# The two-site relay matrix and the polarisation catastrophe: limits and scaling

**On the premises and the units.** Two fixed sites A and B lie a distance $r$ apart along the unit vector $\mathbf n$. Each carries an isotropic, linear point polarisability and no permanent charge or dipole. The applied field $E$ is static and uniform. Polarisabilities are written as volumes: with $\kappa=4\pi\varepsilon_0$, site $i$ acquires the SI dipole $\mu_i=\kappa a_iE_i^{\rm loc}$ in its local field. The labels are chosen so that $a_A\ge a_B>0$. A dipole $\boldsymbol\mu$ produces at the other site the field $\mathsf D\boldsymbol\mu/\kappa$, where $\mathsf D=(3\mathbf n\mathbf n^{\mathsf T}-\mathsf 1)/r^3$.

**On why a 2 × 2 inversion suffices.** The tensor $\mathsf D$ has the eigenvalue $t=2/r^3$ along the axis and $t=-1/r^3$ in both transverse directions. The six equations for the dipole components therefore separate into three pairs,

$$\mu_A=a_A(\kappa E+t\mu_B),\qquad \mu_B=a_B(\kappa E+t\mu_A).$$

Let $a={\rm diag}(a_A,a_B)$, and let $T$ have zeros on the diagonal and $t$ off it. The solution is $\mu=\kappa B\,(E,E)^{\mathsf T}$, with Applequist's relay matrix

$$B=(a^{-1}-T)^{-1}=\frac{1}{1-a_Aa_Bt^2}\begin{pmatrix}a_A&a_Aa_Bt\\ a_Aa_Bt&a_B\end{pmatrix}.\tag{1}$$

The element $B_{ij}$ gives the dipole on site $i$ due to a field applied at site $j$. The polarisability of the pair, $\alpha=(\mu_A+\mu_B)/(\kappa E)$, is thus the sum of all four elements:

$$\alpha_\parallel=\frac{a_A+a_B+4a_Aa_B/r^3}{1-4a_Aa_B/r^6},\qquad \alpha_\perp=\frac{a_A+a_B-2a_Aa_B/r^3}{1-a_Aa_B/r^6}.\tag{2}$$

The axial denominator vanishes at the catastrophe distance $r_c=(4a_Aa_B)^{1/6}$.

**On how many parameters there are.** The equations are linear, so $E$ and $\kappa$ have dropped out of (2). The three remaining quantities involve the single dimension of length and form two dimensionless groups. With $S=a_A+a_B$ and $g=\sqrt{a_Aa_B}$, take

$$x=\frac{2g}{r^3}=\left(\frac{r_c}{r}\right)^3,\qquad \eta=\frac{2g}{S}.$$

The coupling $x$ measures closeness to the catastrophe. The likeness $\eta$ obeys $0<\eta\le1$ by the inequality of the arithmetic and geometric means, and equals 1 for equal sites. Both formulas (2) become one function of $s=gt$:

$$\frac{\alpha}{S}=\frac{1+\eta s}{1-s^2},\qquad s_\parallel=x,\qquad s_\perp=-\frac x2.\tag{3}$$

Multiplying $r$ by $\lambda$ and both site volumes by $\lambda^3$ leaves $x$ and $\eta$ unchanged and multiplies $\alpha$ by $\lambda^3$. Pairs of equal $\eta$ therefore share one curve of $\alpha/S$ against $r/r_c$.

**On what fails at the pole.** The induction equations make the energy

$$U=\frac{1}{2\kappa}\,\mu^{\mathsf T}(a^{-1}-T)\,\mu-E(\mu_A+\mu_B)$$

stationary. Put $q_i=\mu_i/\sqrt{\kappa a_i}$, and form the in-phase and antiphase modes $q_\pm=(q_A\pm q_B)/\sqrt2$. Since $(\sqrt{a_A}\pm\sqrt{a_B})^2=S(1\pm\eta)$,

$$U=\tfrac12(1-s)q_+^2+\tfrac12(1+s)q_-^2-E\sqrt{\kappa S}\left(\sqrt{c_+}\,q_++\sqrt{c_-}\,q_-\right),$$

where $c_\pm=(1\pm\eta)/2$. The stationary value is $-\kappa\alpha E^2/2$, with

$$\frac{\alpha}{S}=\frac{c_+}{1-s}+\frac{c_-}{1+s}.\tag{4}$$

This is (3) in partial fractions. The six modes have the stiffnesses $1-x$ and $1+x$ along the axis, and $1-x/2$ and $1+x/2$, each twice, across it. All are positive for $x<1$, where the solution is the minimum of $U$.

At $x=1$ the axial in-phase mode, with its dipoles head to tail, loses its restoring force. For $x>1$ the energy falls without bound along that mode, even in zero field. The finite, negative $\alpha_\parallel$ that (2) returns there belongs to a saddle point. As an equilibrium response, (2) is valid for $r>r_c$.

**On large distances, $x\ll1$.** Expanding the denominator of (3) gives

$$\frac{\alpha}{S}=1+\eta s+s^2+\eta s^3+\dots\tag{5}$$

The orientational mean $\bar\alpha=(\alpha_\parallel+2\alpha_\perp)/3$ and the anisotropy $\Delta\alpha=\alpha_\parallel-\alpha_\perp$ follow:

$$\frac{\bar\alpha}{S}=1+\frac{x^2}{2}+\frac{\eta x^3}{4}+O(x^4),\qquad \frac{\Delta\alpha}{S}=\frac{3\eta x}{2}+\frac{3x^2}{4}+O(x^3).$$

The anisotropy begins as $6a_Aa_B/r^3$. The mean has no term in $r^{-3}$, because $\mathsf D$ is traceless, and its first departure from additivity is $2Sa_Aa_B/r^6$.

Equation (3) also reads $S(1+\eta s)=(1-s^2)\alpha$. The first-order axial value $S(1+\eta x)$ therefore falls short by the fraction $x^2$, whatever $\eta$ is. It meets a relative tolerance $\epsilon$ for $r\ge r_c\,\epsilon^{-1/6}$.

**On the approach to the pole.** Let $\delta=(r-r_c)/r_c$ be small and positive. Then $x=(1+\delta)^{-3}$ and $1-x=3\delta-6\delta^2+O(\delta^3)$, so that

$$\frac1{1-x}=\frac1{3\delta}+\frac23+O(\delta),\qquad \frac1{1+x}=\frac12+O(\delta).$$

Substitution in (4) gives

$$\frac{\alpha_\parallel}{S}=\frac{1+\eta}{6\delta}+\frac{7+\eta}{12}+O(\delta).\tag{6}$$

The pole is simple for every $\eta$, and its amplitude in these units varies by less than a factor of 2 over all pairs. The transverse response stays finite and tends to $S(4-2\eta)/3$.

For equal sites of volume $a_1$, equation (4) reduces to $\alpha_\parallel=2a_1/(1-x)$ with $x=2a_1/r^3$. Logarithmic differentiation gives

$$\frac{\partial\ln\alpha_\parallel}{\partial\ln a_1}=\frac1{1-x},\qquad \frac{\partial\ln\alpha_\parallel}{\partial\ln r}=-\frac{3x}{1-x}.\tag{7}$$

Near the pole a small relative change in the site volume is amplified by about $1/(3\delta)$, and one in the distance by about $1/\delta$.

**On where the far regime ends.** One measure is the distance at which mutual induction doubles the axial response. Setting $\alpha_\parallel=2S$ gives $2x^2+\eta x-1=0$, with the positive root $x=(\sqrt{\eta^2+8}-\eta)/4$. The doubling distance thus runs from $2^{1/6}r_c$ as $\eta\to0$ to $2^{1/3}r_c$ at $\eta=1$.

A second measure compares the two limiting forms for equal sites. The far form $S(1+x)$ and the pole term $S/(3\delta)$ both lie below $\alpha_\parallel$, the latter because $1-x<3\delta$. The larger of the two is therefore the closer, and they cross where

$$3\delta\left[1+(1+\delta)^{-3}\right]=1.$$

The left side rises monotonically from zero, so there is one root, $\delta_*$ = 0.214. At this crossover both forms fall short by 31.3 per cent.

**On iterating instead of inverting.** Start from the uncoupled dipoles $\mu^{(0)}$ and update them by $\mu^{(n+1)}=\mu^{(0)}+aT\mu^{(n)}$. Because $(aT)^2$ is $s^2$ times the unit matrix, $n$ updates reproduce (5) through the power $s^n$. The axial iteration converges for $x<1$, which is the range of stability.

For equal sites the sum is geometric, and the relative error after $n$ updates is $x^{n+1}$. The least number of updates that brings it below $\epsilon$ is

$$n=\left\lfloor\frac{\ln\epsilon}{\ln x}\right\rfloor\simeq\frac{\ln(1/\epsilon)}{3\delta}\quad(\delta\ll1).\tag{8}$$

The number of updates diverges with the same power of $\delta$ as the polarisability.

**On nearly equal sites.** With $d=(a_A-a_B)/S$ one has $\eta=\sqrt{1-d^2}$ and $r_c^3=\eta S$. For small $d$, with $x$ held fixed in the last expression,

$$c_-\simeq\frac{d^2}{4},\qquad r_c\simeq S^{1/3}\left(1-\frac{d^2}{6}\right),\qquad \frac{\alpha_\parallel}{S}\simeq\frac1{1-x}-\frac{d^2x}{2(1-x^2)}.$$

Each remainder is of order $d^4$. The transverse denominator in (2) vanishes at $x=2$, that is at $r=2^{-1/3}r_c$, inside the unstable range. By (4) this pole belongs to the antiphase mode and has the weight $c_-$. For equal sites a uniform field does not drive that mode, the pole cancels, and $\alpha_\perp=S/(1+x/2)$. The stiffness of the mode still vanishes at $x=2$.

**On very unequal sites.** For $\rho=a_B/a_A\ll1$ the likeness is $\eta=2\sqrt\rho\,[1-\rho+O(\rho^2)]$. The sum of the elements of (1) can be rearranged as

$$\alpha=a_A+\frac{a_B(1+a_At)^2}{1-s^2}.$$

At fixed $r$ and $a_A$, the weak site adds $a_B(1+a_At)^2$ to leading order, with a relative correction $s^2=a_Aa_Bt^2$. One factor $1+a_At$ converts the applied field into the field at B. The other adds the dipole that B induces back on A. The catastrophe distance $r_c=(2a_A)^{1/3}\rho^{1/6}$ shrinks slowly: halving it takes a reduction of $a_B$ by a factor of 64.

Unequal sites have two further crossovers, which appear in the departures from additivity:

$$\frac{\alpha_\parallel}{S}-1=\frac{x(\eta+x)}{1-x^2},\qquad \frac{\alpha_\perp}{S}-1=\frac{x(x-2\eta)}{4-x^2}.\tag{9}$$

The two axial terms are equal at $x=\eta$, or $r=S^{1/3}$. For small $\eta$ there is consequently a window $\eta\ll x\ll1$ in which the axial increment scales as $r^{-6}$, between the $r^{-3}$ tail and the pole.

The transverse increment changes from negative to positive as $x$ rises through $2\eta$, at $r=(S/2)^{1/3}$. This point lies in the stable range when $\eta<1/2$, which means $a_A/a_B>7+4\sqrt3$, a ratio of 13.9.

**On what a smearing length changes.** Keep the site terms of $U$, but replace the point coupling by $\mathsf D=\nabla\nabla\phi$ with $\phi={\rm erf}(r/w)/r$. This is the interaction of two Gaussian dipole distributions of combined width $w$. Equations (1), (3) and (4) still hold with $s=gt$, where $t$ is now an eigenvalue of the new tensor. With $u=r/w$, the axial eigenvalue is

$$t_\parallel=\phi''(r)=\frac{2}{r^3}\left[{\rm erf}\,u-\frac{2}{\sqrt\pi}(u+u^3)e^{-u^2}\right].\tag{10}$$

For $u\gg1$ the bracket tends to 1, with the leading correction $-2u^3e^{-u^2}/\sqrt\pi$. For $u\ll1$ the series of the error function gives

$$t_\parallel=-\frac{4}{3\sqrt\pi\,w^3}\left[1-\frac95u^2+O(u^4)\right].$$

Between these regimes the coupling passes through zero, at $u$ = 0.968.

The Fourier transform of $\phi$ is $4\pi e^{-k^2w^2/4}/k^2$. The eigenvalue along a principal direction $\mathbf e$ is therefore

$$t=-\int\frac{d^3k}{(2\pi)^3}\,4\pi\,\frac{(\mathbf k\cdot\mathbf e)^2}{k^2}\,e^{-k^2w^2/4}\,e^{i\mathbf k\cdot\mathbf r}.$$

The factor multiplying the plane wave is non-negative, so $|t|$ is greatest at $r=0$, where it equals $4/(3\sqrt\pi\,w^3)$. All stiffnesses $1\pm gt$ are then positive at every separation provided that

$$w>w_c=\left(\frac{4g}{3\sqrt\pi}\right)^{1/3}.\tag{11}$$

The ratio $w_c/r_c$ = 0.722 is independent of the site volumes.

**Numbers for a model of Na₂.** Represent the dimer by two equal sites, each with an assumed free-atom polarisability volume of 24 Å³. The values that follow belong to this model. The additive polarisability is $S$ = 48 Å³, and the catastrophe lies at $r_c$ = 3.63 Å. The axial response is doubled at 4.58 Å, and the far form and the pole term cross at 4.41 Å.

In the table all polarisabilities are in Å³, and $n$ is the whole number in (8) for $\epsilon$ = 0.001.

| $r$ (Å) | $x$ | $\alpha_\parallel$ | $S(1+x)$ | $S/(3\delta)$ | Eq. (6) | $\alpha_\perp$ | $n$ |
|---|---|---|---|---|---|---|---|
| 3.7 | 0.948 | 916.5 | 93.5 | 884.3 | 916.3 | 32.6 | 128 |
| 4.0 | 0.750 | 192.0 | 84.0 | 159.0 | 191.0 | 34.9 | 24 |
| 5.0 | 0.384 | 77.9 | 66.4 | 42.6 | 74.6 | 40.3 | 7 |
| 8.0 | 0.0938 | 53.0 | 52.5 | 13.3 | 45.3 | 45.9 | 2 |

The pole term is closer than the far form in the first two rows, and the far form is the closer in the last two. The far form meets the tolerance beyond 11.5 Å. At 3.7 Å the two sensitivities (7) are 19.1 and −54.3, and raising both site volumes by 5.53 per cent puts the pair on the pole.

The plot below shows both principal polarisabilities of the model against $\delta=(r-r_c)/r_c$ on logarithmic axes, with each site volume held at 24 Å³. The axial response follows the pole term $S/(3\delta)$ at small $\delta$ and the far form $S(1+x)$ at large $\delta$, and lies above both where they cross, at $\delta_*$ = 0.214. The transverse response stays finite and below the additive value $S$, which it approaches as the sites separate.

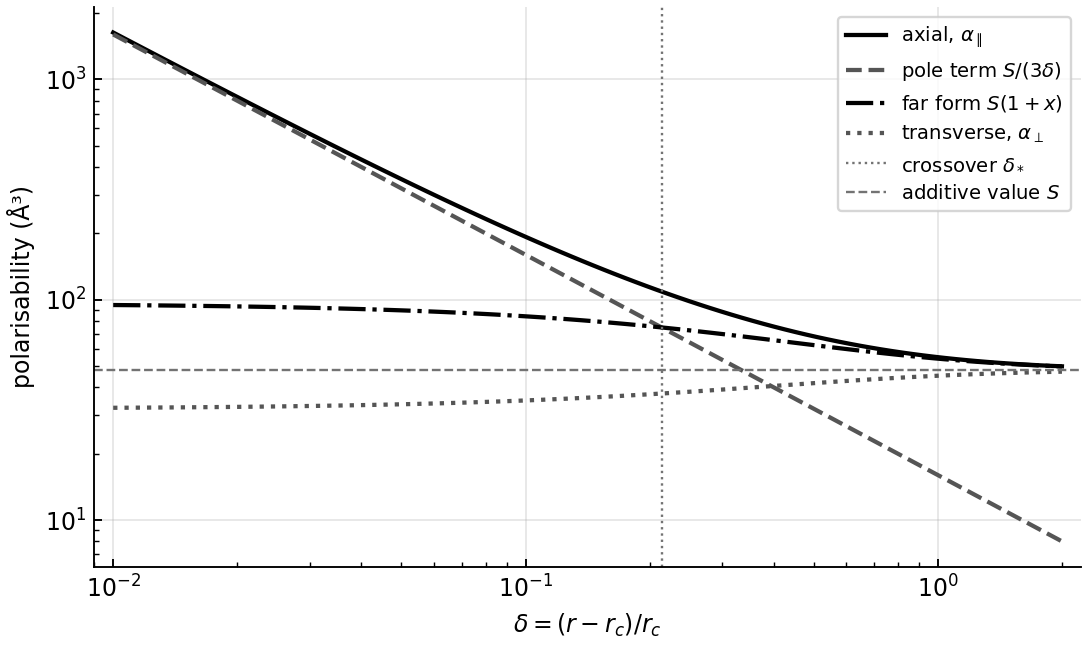

At a separation of 3.0 Å the coupling is $x$ = 1.78, and (2) returns the saddle-point value $\alpha_\parallel$ = −61.7 Å³. Stability of point sites at this separation requires a site volume below $r^3/2$ = 13.5 Å³. Smearing stabilises the pair with its volumes unchanged: (11) gives $w_c$ = 2.62 Å, and an assumed width of 3.0 Å exceeds it. With that width, (10) and (3) give $\alpha_\parallel$ = 49.1 Å³ at 3.0 Å and 55.5 Å³ at the former pole.

**Numbers for an unequal pair.** A model metal–nitrogen pair of point sites, with assumed volumes of 20 Å³ and 1 Å³, has $\eta$ = 0.426 and $r_c$ = 2.08 Å. The two axial terms of (9) are equal at 2.76 Å. Since $\eta<1/2$, the transverse sign change falls in the stable range, at 2.19 Å. Between that distance and $r_c$, both principal polarisabilities of the model exceed the additive value of 21 Å³.